Around 1890 Johannes Rydberg found that the spectral series of the alkali metals could be put in order with one small correction. In the hydrogen formula he replaced the integer $n$ by $n-\delta$, and $\delta$ stayed almost the same along a whole series. That is why the quantity, now called the quantum defect, matters in practice: fix it on one level, and you can predict the others.

In an alkali atom the defect comes mainly from the inner electrons. A single electron bound to a bare nucleus has a defect too, and there it comes from relativity. The figure shows it for exact solutions of the relativistic wave equations, with the nucleus taken as a fixed point charge $Z$.

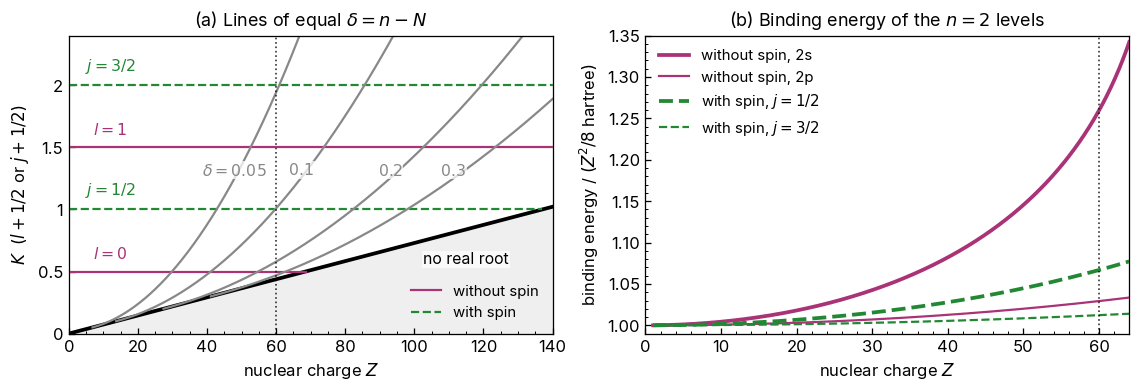

Here $N=n-\delta$ is the effective quantum number, and

$$\delta=K-\sqrt{K^2-(Z\alpha)^2},$$

where $\alpha\approx1/137$. For a real electron, which has spin, $K=j+\tfrac12$, with $j$ the total angular momentum quantum number. The formula does not contain $n$. So panel (a) serves every shell, including those for which nothing has been drawn.

**An estimate for the third shell**

Take $Z=60$, a neodymium nucleus with one electron left. How far apart are its $n=3$ levels with $j=1/2$ and $j=3/2$?

Follow the dotted vertical line in panel (a) up to the dashed line for $j=1/2$, and note which grey curve passes through the crossing. Its label is the first defect. Continue up to the dashed line for $j=3/2$ and read the second in the same way.

To a good approximation the binding energy is $Z^2/(2N^2)$ hartree. A small change in $N$ therefore shifts the level by $Z^2/N^3$ times that change, and the gap is

$$\Delta\approx\frac{Z^2\,(\delta_{1/2}-\delta_{3/2})}{\bar N^3}\ \text{hartree},$$

with $\bar N$ equal to 3 minus the mean of your two defects. One hartree is 27.2 eV. You should arrive a little below 200 eV.

**A test on the second shell**

Panel (b) lets you check the method where the levels are drawn. With the same two defects and $n=2$, the formula gives about 25 hartree, or nearly 690 eV. Now read the vertical distance between the two dashed curves at the dotted line. The unit of that axis is $Z^2/8=450$ hartree, about 12.2 keV. Multiply, and the two results agree to within the accuracy of the reading.

For $n=4$ you need no new reading at all. Only $\bar N$ changes, and the gap drops to about 80 eV. The defects have stayed the same; the levels draw together because of the factor $1/\bar N^3$.

**What the defect decided in 1925**

The solid magenta lines belong to an electron without spin, which does not exist in nature but has a place in history. Schrödinger first tried a relativistic wave equation of this kind for hydrogen, and put it aside because its fine structure disagreed with Sommerfeld's successful formula.

Panel (a) shows where the trouble lies. Without spin, $K=l+\tfrac12$, with $l$ the orbital quantum number, so the lowest line sits at half the height of the lowest dashed one. Go back to the dotted line at $Z=60$ and estimate the defect for $l=0$ by interpolating between the grey curves on either side of the crossing. Then do the same for $l=1$, just below the curve you used for $j=3/2$. The difference between these two defects is nearly four times the one you found with spin, and the $n=3$ gap between s and p grows by about the same factor, to roughly 800 eV.

For hydrogen itself all these defects are tiny, but their proportions still matter. When $Z\alpha$ is small, the square root gives $\delta\approx(Z\alpha)^2/(2K)$. The difference in defect is then proportional to $1/\tfrac12-1/\tfrac32=\tfrac43$ without spin, and to $1-\tfrac12=\tfrac12$ with it. The ratio is $8/3$, far too large an error for the spectroscopy of the time to miss.